## Four-phase demodulation for indirect time of flight

An indirect time-of-flight sensor obtains a distance from the phase lag of a periodically modulated light signal. Four correlation samples, taken at reference phases a quarter period apart, determine that phase, and the following derivation obtains the samples from the light signal and the action of a two-tap pixel.

### Premises and conventions

**Light path.** Emitter and pixel sit at the same place, and a target at constant distance $d$ returns the light by a single reflection. Light travels at the vacuum speed $c$, so the delay between emission and reception is
$$\tau=2\,\frac{d}{c}.$$

**Emission.** The emitted power is sinusoidally modulated at frequency $f$, with $\omega=2\pi f$:
$$P(t)=P_0\,[1+m\cos\omega t],\qquad 0<m\le 1.$$

**Generation.** The pixel responds linearly. Its mean rate of electron generation is the sum of a constant rate $g_b$, which collects background light and dark current, and a signal rate proportional to $P(t-\tau)$:
$$g(t)=g_b+g_s\,[1+m\cos(\omega t-\varphi)],\qquad \varphi=\omega\tau,\quad g_s>0 .$$
The phase $\varphi$ is positive for a delayed signal.

**Steering.** The pixel is a model of a current-assisted photonic demodulator. A hole current between two contacts in p-type silicon produces a lateral drift field, which steers photoelectrons to one of two collecting taps, a and b. Reversing the current exchanges the preferred tap. An electron generated at time $t$ reaches the taps with probabilities
$$w_a(t;\theta)=\tfrac12\,[1+\kappa\,s(\omega t-\theta)],\qquad
w_b(t;\theta)=\tfrac12\,[1-\kappa\,s(\omega t-\theta)].$$
Here $\theta$ is the adjustable reference phase, $0<\kappa\le1$ is the steering contrast, and $s(u)=\operatorname{sgn}(\cos u)$ is a square wave. The probabilities add to one, so every electron is collected. At $\theta=0$ the square wave is in phase with the emission. Both taps have equal gain and do not saturate.

**Exposure.** Each exposure lasts $T=M/f$, with $M$ a positive integer. The rates $g_b$ and $g_s$, the modulation depth $m$, the contrast $\kappa$ and the distance $d$ are the same in all exposures.

### From the light signal to the correlation samples

The mean number of electrons on tap a is the time integral of the generation rate times the steering probability:
$$C(\theta)=\int_0^T g(t)\,w_a(t;\theta)\,dt .$$
The integrand has period $1/f$ and $T$ contains $M$ periods. The integral therefore equals $T$ times the average over one period. With $u=\omega t-\theta$ and $\psi=\varphi-\theta$, this gives
$$C(\theta)=\frac{T}{2\pi}\int_{-\pi}^{\pi}
\big[g_b+g_s+g_s m\cos(u-\psi)\big]\,\tfrac12\big[1+\kappa s(u)\big]\,du .$$

Multiplying out the brackets produces four averages:

1. The product of the constants gives $(g_b+g_s)/2$.
2. The cosine times the constant $1/2$ averages to zero over a full period.
3. The square wave times a constant averages to zero, because $s(u)$ is $+1$ over half a period and $-1$ over the other half.
4. The cosine times the square wave remains.

For the fourth average, expand
$$\cos(u-\psi)=\cos u\cos\psi+\sin u\sin\psi .$$
Since $s(u)\cos u=|\cos u|$, the first part contributes
$$\int_{-\pi}^{\pi}s(u)\cos u\,du=\int_{-\pi}^{\pi}|\cos u|\,du=4 .$$
The function $s(u)\sin u$ is odd, so the second part integrates to zero. Hence
$$\frac1{2\pi}\int_{-\pi}^{\pi}s(u)\cos(u-\psi)\,du=\frac{2}{\pi}\cos\psi .$$
In $C(\theta)$ this average is multiplied by $T g_s m\kappa/2$. The result is
$$C(\theta)=B+A\cos(\varphi-\theta),$$
$$B=\frac{T}{2}(g_b+g_s),\qquad A=\frac{T\kappa m g_s}{\pi}>0 .$$

Thus the square-wave steering yields a sinusoidal correlation function when the emitted modulation is sinusoidal. The constant rate $g_b$ enters the offset $B$ and leaves the amplitude $A$ unchanged.

The four samples belong to the reference phases $\theta_k=k\pi/2$:
$$C_k=B+A\cos\!\left(\varphi-\frac{k\pi}{2}\right),\qquad k=0,1,2,3 .$$

Two exposures supply all four. Because $s(u-\pi)=-s(u)$ except at the isolated switching instants, which do not affect an integral,
$$w_b(t;\theta)=w_a(t;\theta+\pi)$$
inside the integral. An exposure at $\theta=0$ therefore gives $C_0$ on tap a and $C_2$ on tap b. An exposure at $\theta=\pi/2$ gives $C_1$ on tap a and $C_3$ on tap b.

### Solving for phase, amplitude and offset

Evaluation of the cosine at the four reference phases gives
$$\begin{aligned}
C_0&=B+A\cos\varphi, & C_1&=B+A\sin\varphi,\\
C_2&=B-A\cos\varphi, & C_3&=B-A\sin\varphi .
\end{aligned}$$
Half the difference of opposite samples is free of $B$:
$$\tfrac12(C_0-C_2)=A\cos\varphi,\qquad \tfrac12(C_1-C_3)=A\sin\varphi .$$
The sum of the squares, with $\cos^2\varphi+\sin^2\varphi=1$, is $A^2$. Since $A>0$, the positive root applies:
$$\boxed{A=\tfrac12\sqrt{(C_0-C_2)^2+(C_1-C_3)^2}} .$$
Adding all four samples removes the trigonometric terms:
$$B=\tfrac14(C_0+C_1+C_2+C_3).$$

The two half differences are the Cartesian components of a vector of length $A$ and polar angle $\varphi$. Define $\operatorname{atan2}(y,x)$, for $(x,y)\ne(0,0)$, as the polar angle of the point $(x,y)$ in the interval $(-\pi,\pi]$. Doubling both components leaves the polar angle unchanged, so
$$\boxed{\varphi\equiv\operatorname{atan2}(C_1-C_3,\;C_0-C_2)\pmod{2\pi}} .$$
The signs of both arguments are needed. Their quotient equals $\tan\varphi$ when $\cos\varphi\neq0$, and the tangent is unchanged when $\varphi$ increases by $\pi$. The quotient alone would therefore leave two possible angles within one turn.

For a distance scale that starts at zero, choose the representative $\hat\varphi$ in $[0,2\pi)$. It equals the value of atan2 when that value is nonnegative, and the value plus $2\pi$ when it is negative.

### From phase to distance

The delay and the phase are related by
$$\varphi=\omega\tau=2\pi f\tau=\frac{4\pi f d}{c}.$$
The samples determine $\varphi$ up to an integer number of turns, $\varphi=\hat\varphi+2\pi n$. Solving for $d$ gives
$$\boxed{d=\frac{c\,\hat\varphi}{4\pi f}+n\Lambda,\qquad \Lambda=\frac{c}{2f},\quad n=0,1,2,\ldots}$$
Two targets separated by $\Lambda$ have the same phase modulo $2\pi$. Separate knowledge that $0\le d<\Lambda$ selects $n=0$.

### Readings with fluctuations

Let $N_k$ be the electron numbers read in one measurement, with mean values $C_k$. Four readings generally cannot all be matched by the three parameters $A$, $B$ and $\varphi$. A least-squares fit shows how the formula treats the additional reading. Write
$$x=A\cos\varphi,\qquad y=A\sin\varphi,$$
so that the model becomes linear in $B$, $x$ and $y$. The sum to be minimised is
$$S=\sum_{k=0}^{3}\left[N_k-B-x\cos\theta_k-y\sin\theta_k\right]^2 .$$
The values of $\cos\theta_k$ are $1,0,-1,0$, and those of $\sin\theta_k$ are $0,1,0,-1$. These two lists and the constant list $1,1,1,1$ are mutually orthogonal. Setting the three derivatives of $S$ to zero therefore gives separate equations:
$$\sum_k (N_k-B)=0,\qquad N_0-N_2-2x=0,\qquad N_1-N_3-2y=0 .$$
Their solution is
$$\hat B=\tfrac14\sum_kN_k,\qquad
\hat x=\tfrac12(N_0-N_2),\qquad
\hat y=\tfrac12(N_1-N_3).$$
The three lists are nonzero and orthogonal, so $S$ is strictly convex and this stationary point is its unique minimum. The polar form of $(\hat x,\hat y)$ reproduces the formulas for $A$ and $\varphi$ with $C_k$ replaced by $N_k$. The four-phase formula is thus the unweighted least-squares fit of the sinusoidal model, provided $(\hat x,\hat y)\ne(0,0)$.

The residuals of the fit are $(-1)^kR/4$, with
$$R=N_0-N_1+N_2-N_3 .$$
The mean of $R$ is zero, because $C_0+C_2=C_1+C_3$. A reading of $R$ therefore tests the model without using the fitted phase.

### Shot noise of the distance

Assume that electron generation is a Poisson process, that each electron is steered independently, and that readout adds no noise. By the splitting theorem for Poisson processes, the two tap counts of one exposure are independent Poisson variables. Counts from separate exposures are also independent. Hence the variance of $N_k$ is $C_k$, and all covariances between different samples vanish.

The variances of the components are
$$\operatorname{var}\hat x=\frac{C_0+C_2}{4}=\frac B2,\qquad
\operatorname{var}\hat y=\frac{C_1+C_3}{4}=\frac B2 ,$$
and $\hat x$ and $\hat y$ are independent because they use different samples.

To first order in the fluctuations, differentiation of $x=A\cos\varphi$ and $y=A\sin\varphi$ gives
$$\delta x=\cos\varphi\,\delta A-A\sin\varphi\,\delta\varphi,\qquad
\delta y=\sin\varphi\,\delta A+A\cos\varphi\,\delta\varphi .$$
Multiply the second equation by $\cos\varphi$, the first by $\sin\varphi$, and subtract. The terms in $\delta A$ cancel:
$$\delta\varphi=\frac{\cos\varphi\,\delta y-\sin\varphi\,\delta x}{A}.$$
Since the two variances are equal and the covariance is zero,
$$\sigma_\varphi^2=\frac{(\cos^2\varphi+\sin^2\varphi)\,B/2}{A^2}=\frac{B/2}{A^2}.$$
With the number of turns $n$ fixed, the distance is proportional to the phase apart from a constant. Its standard deviation is therefore
$$\sigma_d=\frac{c}{4\pi f}\,\frac{\sqrt{B/2}}{A}.$$
This first-order result does not depend on $\varphi$. Both $A$ and $B$ are proportional to $T$, so at fixed rates $\sigma_d$ is proportional to $T^{-1/2}$.

### Numerical illustration: a warehouse robot

A warehouse robot stands still in front of a pallet. Its model demodulator pixel operates at $f=$ 50 MHz. The pallet is known to be nearer than 2.5 m. Two exposures give these illustrative readings:

| Reference phase | Tap | Reading | Electrons |
|---|---|---|---|
| $0$ | a | $N_0$ | 17260 |
| $\pi/2$ | a | $N_1$ | 16080 |
| $0$ | b | $N_2$ | 22790 |
| $\pi/2$ | b | $N_3$ | 23910 |

**Consistency.** The combination $R$ is 60 electrons. Its shot-noise standard deviation is $2\sqrt{B}$, estimated by $\sqrt{\sum_kN_k}=$ 283 electrons. The magnitude of $R$ is below one standard deviation.

**Phase and amplitude.** The half differences are $\hat x=$ −2765 and $\hat y=$ −3915 electrons. The amplitude is 4793 electrons and the offset is 20010 electrons. Both components are negative, so the phase lies in the third quadrant. The function atan2 returns −2.186 rad, and adding $2\pi$ gives $\hat\varphi=$ 4.097 rad.

The four readings agree with the fitted correlation function $B+A\cos(\hat\varphi-\theta)$ to within 15 electrons, a difference too small to see in the plot. The curve covers one turn of the reference phase $\theta$, with $A$, $B$ and $\hat\varphi$ held at their fitted values. Its maximum lies at $\theta=\hat\varphi$, between the reference phases of $N_2$ and $N_3$, the two readings above the offset.

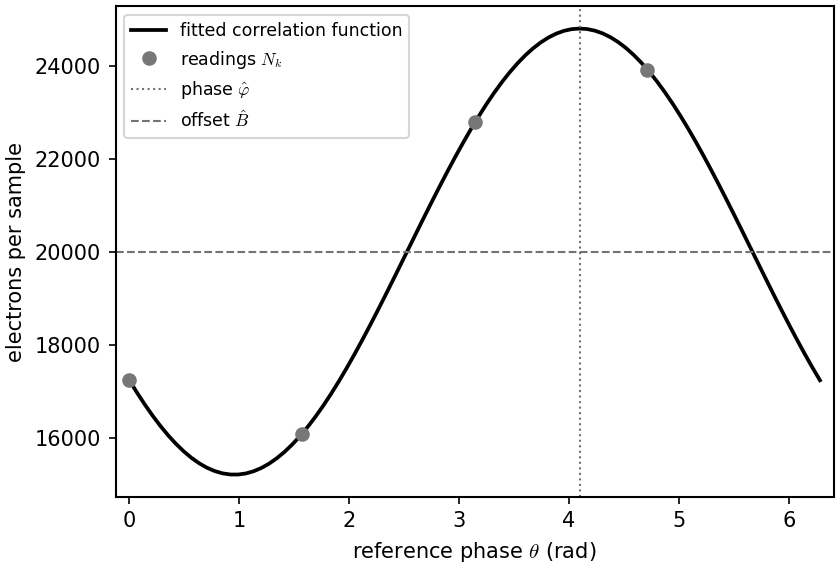

**Distance.** The ambiguity interval is $\Lambda=$ 2.998 m. The representative with $n=0$ gives
$d=$ 1.955 m, and the next candidate is 4.953 m. The known upper bound on the distance excludes this candidate and all larger ones, so the first value is the distance of the pallet.

**Shot noise.** With $A$ and $B$ replaced by their fitted values, the phase has a standard deviation of 0.0209 rad. The corresponding standard deviation of the distance is 9.96 mm.

**Share of the returned signal.** The expressions for $A$ and $B$ give
$$\frac{g_s}{g_b+g_s}=\frac{\pi}{2\kappa m}\,\frac AB .$$
For an assumed steering contrast $\kappa=$ 0.8 and an assumed modulation depth $m=$ 0.9, the modulated source accounts for a fraction 0.523 of the electrons collected in the model pixel. The distance calculation itself requires neither of these two parameters.